## Question: which viscosity belongs in the finite-size correction?

I simulate a model silicon melt at 1750 K in cubic periodic cells of edge $L$, with total momentum zero. Each cell holds one dissolved atom, boron in one series and phosphorus in the other. The mean-square displacement gives its self-diffusion coefficient $D(L)$. All readings here are invented for this model system and are treated as free of statistical error.

| $L$ (nm) | $D(L)$ of B (nm²/ns) | $D(L)$ of P (nm²/ns) |
|---|---|---|
| 2 | 21.45 | 15.46 |
| 3 | 22.97 | 16.96 |
| 4 | 23.73 | 17.74 |

I have two viscosities: a laboratory reading for the melt, $\eta_\text{lab}$ = 8 × 10⁻⁴ Pa s, and a value from the stress fluctuations of the simulated melt, $\eta_\text{mod}$ = 4 × 10⁻⁴ Pa s. I want $D_\infty$, the diffusion coefficient of the same model in an infinitely large cell. Which one do I use, and how much does the choice matter?

## Answer

Use $\eta_\text{mod}$. The attempt below uses the other one, and its result is wrong.

### Wrong attempt

The Yeh–Hummer correction for a cubic cell is

$$D_\infty = D(L)+\frac{\xi k_BT}{6\pi\eta L},$$

with $\xi$ = 2.837297. The attempt continues:

> The melt has a measured viscosity, so I set $\eta=\eta_\text{lab}$.

For the smallest cell this gives $D_\infty$ = 23.72 nm²/ns for boron and 17.73 nm²/ns for phosphorus. **Both values are wrong.**

### The symptom

Apply the same recipe to all three cells:

| $L$ (nm) | "$D_\infty$" of B, wrong (nm²/ns) | "$D_\infty$" of P, wrong (nm²/ns) |
|---|---|---|
| 2 | 23.72 | 17.73 |
| 3 | 24.49 | 18.48 |
| 4 | 24.87 | 18.88 |

The supposed infinite-cell value still rises with $L$. A property of the infinite system cannot depend on the cell from which it was inferred.

### The faulty line

The faulty line is "I set $\eta=\eta_\text{lab}$". The correction describes momentum carried between periodic images by the simulated liquid. The derivation shows where that liquid's viscosity enters.

### The mended derivation

The premises are incompressible Stokes flow, a dissolved atom small enough compared with $L$ to act as a point force, and a viscosity $\eta$ of the simulated liquid that does not depend on $L$.

**1. Flow in the periodic cell.** Pull the atom with a force $\mathbf F$. Its images feel the same force, and a uniform counterforce of density $-\mathbf F/L^3$ keeps the total momentum zero. This removes the $\mathbf k=0$ term. Solving the Stokes equation for each remaining wavevector $\mathbf k=2\pi\mathbf n/L$, with $\mathbf n$ an integer vector, gives the velocity $\mathsf T_L\mathbf F$, where

$$\mathsf T_L(\mathbf r)=\frac{1}{\eta L^3}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}\left(\mathsf I-\frac{\mathbf k\mathbf k}{k^2}\right).$$

The sum is understood with a factor $e^{-\epsilon k^2}$ and $\epsilon\to0^+$. In an unbounded liquid the corresponding Oseen tensor is

$$\mathsf T_0(\mathbf r)=\frac{1}{8\pi\eta r}\left(\mathsf I+\frac{\mathbf r\mathbf r}{r^2}\right).$$

**2. From flow to diffusion.** The difference $\mathsf T_L-\mathsf T_0$ is the extra flow that periodicity adds at the atom. It changes the mobility, and the Einstein relation $D=k_BT\mu$ turns this into

$$D(L)-D_\infty=\frac{k_BT}{3}\lim_{r\to0}\operatorname{Tr}\left[\mathsf T_L(\mathbf r)-\mathsf T_0(\mathbf r)\right].$$

The traces of the two brackets in step 1 are 2 and 4, so

$$D(L)-D_\infty=\frac{2k_BT}{3\eta}\lim_{r\to0}\left[\frac1{L^3}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}-\frac1{4\pi r}\right].$$

**3. The lattice constant $\xi$.** Write $1/k^2=\int_0^\infty e^{-k^2t}\,dt$ and

$$\frac1{4\pi r}=\int_0^\infty\frac{e^{-r^2/4t}}{(4\pi t)^{3/2}}\,dt.$$

By Poisson summation, the full sum over $\mathbf k$ at fixed $t$ is a sum of Gaussians centred on the lattice points. At short times the free Gaussian cancels the central one, and the others are exponentially small near the atom. At long times the modes with $\mathbf k\neq0$ decay exponentially, and the free Gaussian is bounded by the integrable $(4\pi t)^{-3/2}$. The limit $r\to0$ may therefore be taken inside the integral. With $s=4\pi t/L^2$ and $\vartheta(s)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2s}$, the limit in step 2 equals $-\xi/(4\pi L)$, where

$$-\xi=\int_0^\infty\left[\vartheta(s)^3-1-s^{-3/2}\right]ds.$$

Split the integral at $s=1$ and use $\vartheta(s)=s^{-1/2}\vartheta(1/s)$ on the lower part:

$$\xi=3-\int_1^\infty\left[\vartheta(s)^3-1\right]\left(1+s^{-1/2}\right)ds.$$

This evaluates to $\xi$ = 2.837297.

**4. Result.** Inserting the limit gives

$$\boxed{D_\infty=D(L)+\frac{\xi k_BT}{6\pi\eta_\text{mod}L}}$$

The viscosity came from the Stokes equation of the simulated liquid, so it is $\eta_\text{mod}$.

### The corrected numbers

| $L$ (nm) | $D_\infty$ of B (nm²/ns) | $D_\infty$ of P (nm²/ns) |
|---|---|---|
| 2 | 26.00 | 20.01 |
| 3 | 26.00 | 19.99 |
| 4 | 26.00 | 20.01 |

For each dissolved atom the three values now agree to within 0.2 %.

The raw data also supply the viscosity by themselves. If $b$ is the slope of $D(L)$ against $1/L$, the boxed formula gives

$$b=-\frac{\xi k_BT}{6\pi\eta_\text{mod}},\qquad \eta_\text{mod}=-\frac{\xi k_BT}{6\pi b}.$$

Unweighted least-squares lines yield 3.99 × 10⁻⁴ Pa s from boron and 4.00 × 10⁻⁴ Pa s from phosphorus. Both agree with the stress-fluctuation value to within 1 %, and neither fit uses $\eta_\text{lab}$.

The lines for $\eta_\text{lab}$ are too flat and pass below the readings from the two larger cells, whereas those for $\eta_\text{mod}$ follow all three. Plotted is $D(L)$ against $1/L$ at 1750 K, with each line drawn from the Yeh–Hummer formula through the reading at $L$ = 2 nm. Where a line meets $1/L=0$, it gives the $D_\infty$ inferred from that smallest cell.

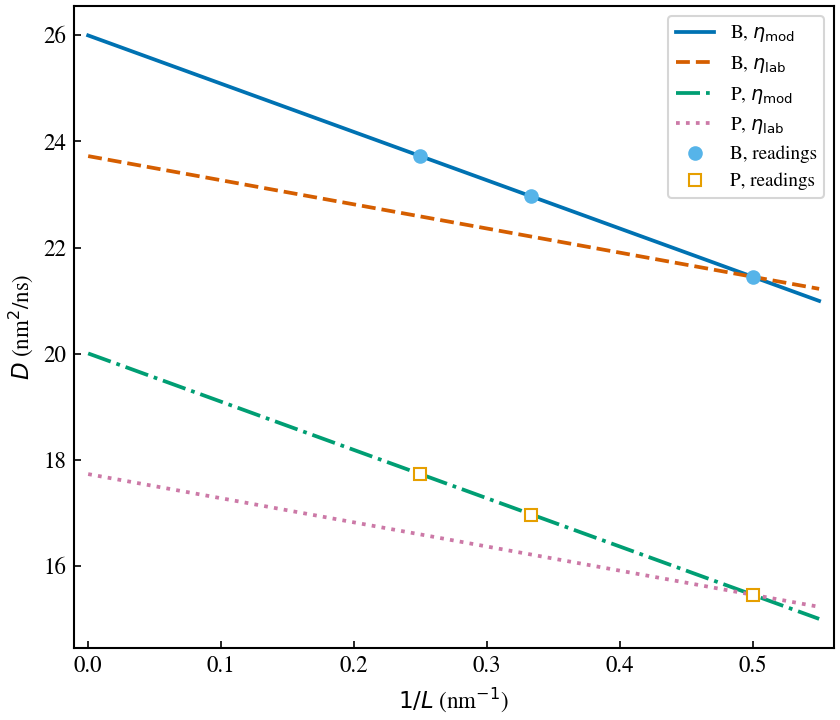

### The size of the error

Subtracting the correct formula from the wrong one gives

$$D_\infty^\text{wrong}-D_\infty=-\frac{\xi k_BT}{6\pi L}\left(\frac1{\eta_\text{mod}}-\frac1{\eta_\text{lab}}\right).$$

Here $\eta_\text{mod}<\eta_\text{lab}$, so the wrong result is too low. In the smallest cell it is too low by 2.27 nm²/ns for either atom. That is 8.7 % of the corrected boron value and 11 % of the corrected phosphorus value. The laboratory viscosity leaves out a fraction $1-\eta_\text{mod}/\eta_\text{lab}$ of the required correction, which is 50 % at every $L$. The absolute error falls as $1/L$, which is why the wrong values drift upward from cell to cell.